# Thermal stress in a NiSi grain on Si(001): expansion coefficients and stress-free temperature

## Question

A film of wide, orthorhombic NiSi grains lies on a thick Si(001) wafer. All grains share one orientation: axes 1 = $a$ and 2 = $b$ lie in the plane, and axis 3 = $c$ is normal to it. The film is cooled from an unknown stress-free temperature $T_0$. The stresses $s_1$ and $s_2$ (tension positive) represent wafer-curvature results obtained without using the film's stiffness. The readings were made for this exercise and rounded.

| $T$ (K) | $s_1$ (MPa) | $s_2$ (MPa) |
|---|---|---|
| 300 | 921 | −241 |
| 350 | 768 | −213 |
| 400 | 631 | −166 |
| 450 | 479 | −134 |
| 500 | 346 | −90 |

Each stress has an independent error with standard deviation $\sigma$ = 5 MPa. Errors in temperature are neglected.

The model grain has these assumed stiffnesses in GPa:

| $C_{11}$ | $C_{22}$ | $C_{33}$ | $C_{12}$ | $C_{13}$ | $C_{23}$ |
|---|---|---|---|---|---|
| 280 | 300 | 260 | 130 | 150 | 110 |

For silicon take $\alpha_{\rm Si}$ = 2.6 ppm/K, the compiled value at 293 K (Kaye and Laby Online, NPL). The model holds all stiffnesses and expansion coefficients constant between the lowest reading temperature and $T_0$. The film stays bonded and elastic, and the wafer sets its in-plane strain.

Find $\alpha_1$, $\alpha_2$ and $T_0$, with their standard uncertainties. [20 marks]

## Solution

### 1. Stress in the grain [5 marks]

Measured from the stress-free state, the total in-plane strain of the film equals the thermal strain of the wafer. The elastic strain is the total strain minus the grain's own thermal strain:

$$e_j=\int_{T_0}^{T}(\alpha_{\rm Si}-\alpha_j)\,dT'=(\alpha_j-\alpha_{\rm Si})(T_0-T),\qquad j=1,2.$$

Cubic silicon expands equally in all directions, so turning the grain about its normal leaves $e_1$ and $e_2$ unchanged. No in-plane shear strain arises in the grain axes, and orthorhombic symmetry decouples shear from the normal stresses.

The surface is free and the grain is wide compared with its thickness, so away from its edges $s_3=0$:

$$C_{13}e_1+C_{23}e_2+C_{33}e_3=0
\quad\Rightarrow\quad
e_3=-\frac{C_{13}e_1+C_{23}e_2}{C_{33}}.$$

Insertion into $s_i=C_{i1}e_1+C_{i2}e_2+C_{i3}e_3$ gives

$$s_i=\sum_{j=1}^{2}M_{ij}e_j,\qquad M_{ij}=C_{ij}-\frac{C_{i3}C_{j3}}{C_{33}}.$$

The numerical values are $M_{11}$ = 193.5 GPa, $M_{22}$ = 253.5 GPa and $M_{12}$ = 66.5 GPa.

With the mismatch $g_j=\alpha_j-\alpha_{\rm Si}$, both stresses are straight lines in $T$ with a common zero:

$$s_i=q_i(T_0-T),\qquad q_i=\sum_{j=1}^{2}M_{ij}g_j.$$

### 2. Slopes from the readings [3 marks]

Let $n=5$, let bars denote means over the readings, and let $X=\sum_k(T_k-\bar T)^2$. A least-squares line for each stress, with a free intercept, has

$$q_i=-\frac1X\sum_k(T_k-\bar T)\,s_{i,k}.$$

Here $\bar T$ = 400 K, $\bar s_1$ = 629.0 MPa and $\bar s_2$ = -168.8 MPa. The slopes are

- $q_1$ = 2.878 MPa/K
- $q_2$ = -0.762 MPa/K

Cooling below $T_0$ therefore puts the grain in tension along $a$ and in compression along $b$.

### 3. Expansion coefficients [4 marks]

With $\Delta=M_{11}M_{22}-M_{12}^2$, inversion of the two equations for $q_i$ gives

$$\alpha_1=\alpha_{\rm Si}+\frac{M_{22}q_1-M_{12}q_2}{\Delta},\qquad
\alpha_2=\alpha_{\rm Si}+\frac{M_{11}q_2-M_{12}q_1}{\Delta}.$$

The results are $\alpha_1$ = 20.09 ppm/K and $\alpha_2$ = -5.00 ppm/K. Free of the wafer, the model grain would contract along $b$ when heated.

*Marking note.* Dividing $q_2$ by $M_{22}$ alone gives $\alpha_2$ = -0.41 ppm/K. This drops the term $M_{12}g_1$, the contribution of the mismatch along $a$ to the slope $q_2$, and loses 2 marks.

### 4. Stress-free temperature [2 marks]

The mean stresses obey $\bar s_i=q_iD$ with $D=T_0-\bar T$. Minimising $\sum_i(\bar s_i-q_iD)^2$ over $D$ at the fitted slopes gives

$$T_0=\bar T+\frac{q_1\bar s_1+q_2\bar s_2}{q_1^2+q_2^2},$$

so $T_0$ = 618.7 K. The stiffnesses do not enter this result.

In-plane stress $s_i$ is plotted against temperature, with the readings as points and the lines $s_i=q_i(T_0-T)$ drawn for the fitted $q_1$ = 2.878 MPa/K, $q_2$ = -0.762 MPa/K and $T_0$ = 618.7 K. The tensile and compressive stresses both shrink on heating, and their lines meet at zero stress 119 K above the last reading. The lines are continued past $T_0$ only to make the crossing visible.

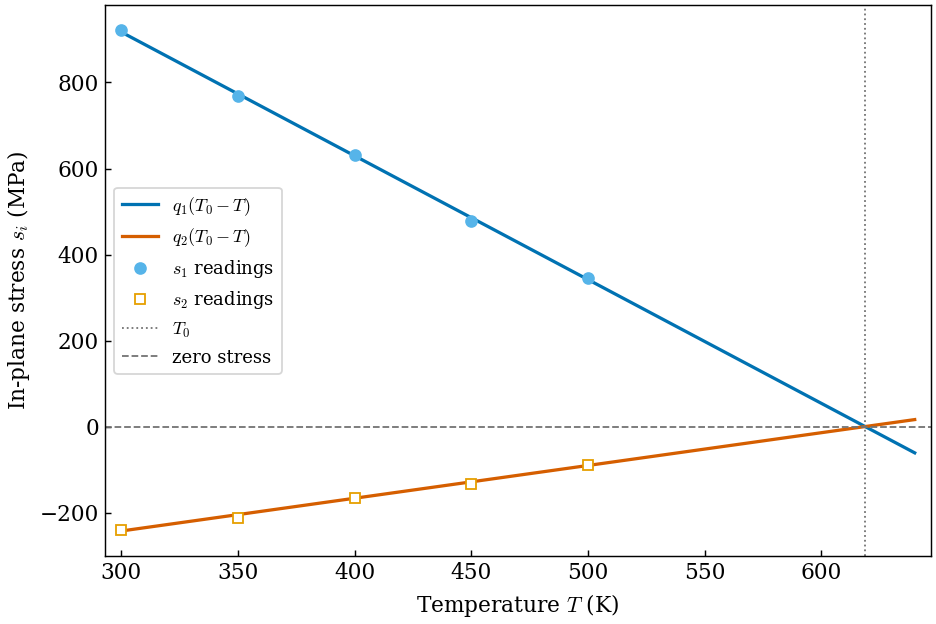

### 5. How the reading errors carry through [5 marks]

**Slopes.** Each $q_i$ is a linear sum of independent readings, so

$$u^2(q_i)=\frac{\sigma^2}{X^2}\sum_k(T_k-\bar T)^2=\frac{\sigma^2}{X},$$

which gives $u(q_i)$ = 0.032 MPa/K. The errors of $q_1$ and $q_2$ are independent.

**Expansion coefficients.** The linear formulas of part 3 give

$$u(\alpha_1)=\frac{\sigma}{\sqrt X}\frac{\sqrt{M_{22}^2+M_{12}^2}}{\Delta},\qquad
u(\alpha_2)=\frac{\sigma}{\sqrt X}\frac{\sqrt{M_{11}^2+M_{12}^2}}{\Delta}.$$

Both coefficients use the same two slopes, so their errors are correlated:

$$\rho=-\frac{M_{12}(M_{11}+M_{22})}{\sqrt{(M_{22}^2+M_{12}^2)(M_{11}^2+M_{12}^2)}}.$$

Its value is −0.55. The difference $\alpha_1-\alpha_2$ has the variance $u^2(\alpha_1)+u^2(\alpha_2)-2\rho\,u(\alpha_1)u(\alpha_2)$, and the negative $\rho$ enlarges it.

**Stress-free temperature.** Differentiating the formula for $T_0$ and then setting $\bar s_i=q_iD$ gives, to first order,

$$\delta T_0=\frac{\sum_i q_i(\delta\bar s_i-D\,\delta q_i)}{q_1^2+q_2^2}.$$

The mean has variance $\sigma^2/n$. Its covariance with the slope is proportional to $\sum_k(T_k-\bar T)=0$. Hence

$$u(T_0)=\frac{\sigma}{\sqrt{q_1^2+q_2^2}}\sqrt{\frac1n+\frac{D^2}{X}}.$$

The term $D^2/X$ comes from extrapolating the lines to zero stress. Here it is larger than $1/n$.

### 6. Check and systematic errors [1 mark]

**Common zero.** Taken separately, the two lines vanish at $\bar T+\bar s_1/q_1$ = 618.6 K and $\bar T+\bar s_2/q_2$ = 621.5 K. With $D_i=\bar s_i/q_i$, their difference has the standard uncertainty

$$\left[\sum_i\frac{\sigma^2}{q_i^2}\left(\frac1n+\frac{D_i^2}{X}\right)\right]^{1/2},$$

which is 10.0 K. The zeros differ by less than this, so the readings are consistent with one stress-free temperature.

**Silicon expansion.** At fixed slopes, an error in $\alpha_{\rm Si}$ shifts $\alpha_1$ and $\alpha_2$ by the same amount. Their difference is unaffected.

**Stiffness scale.** Multiplying all six stiffnesses by $\lambda$ divides each $g_j$ by $\lambda$. For an assumed $\lambda$ = 1.05, $\alpha_1$ changes by -0.83 ppm/K and $\alpha_2$ by 0.36 ppm/K. Both changes exceed the uncertainties from the readings.

## Answer

| Quantity | Value | Standard uncertainty from the readings |
|---|---|---|
| $\alpha_1$ (ppm/K) | 20.09 | 0.19 |
| $\alpha_2$ (ppm/K) | -5.00 | 0.15 |
| $\alpha_1-\alpha_2$ (ppm/K) | 25.09 | 0.29 |
| $T_0$ (K) | 618.7 | 2.4 |

The expansion coefficients belong to the model grain, because they rest on the assumed stiffnesses and the exercise's readings.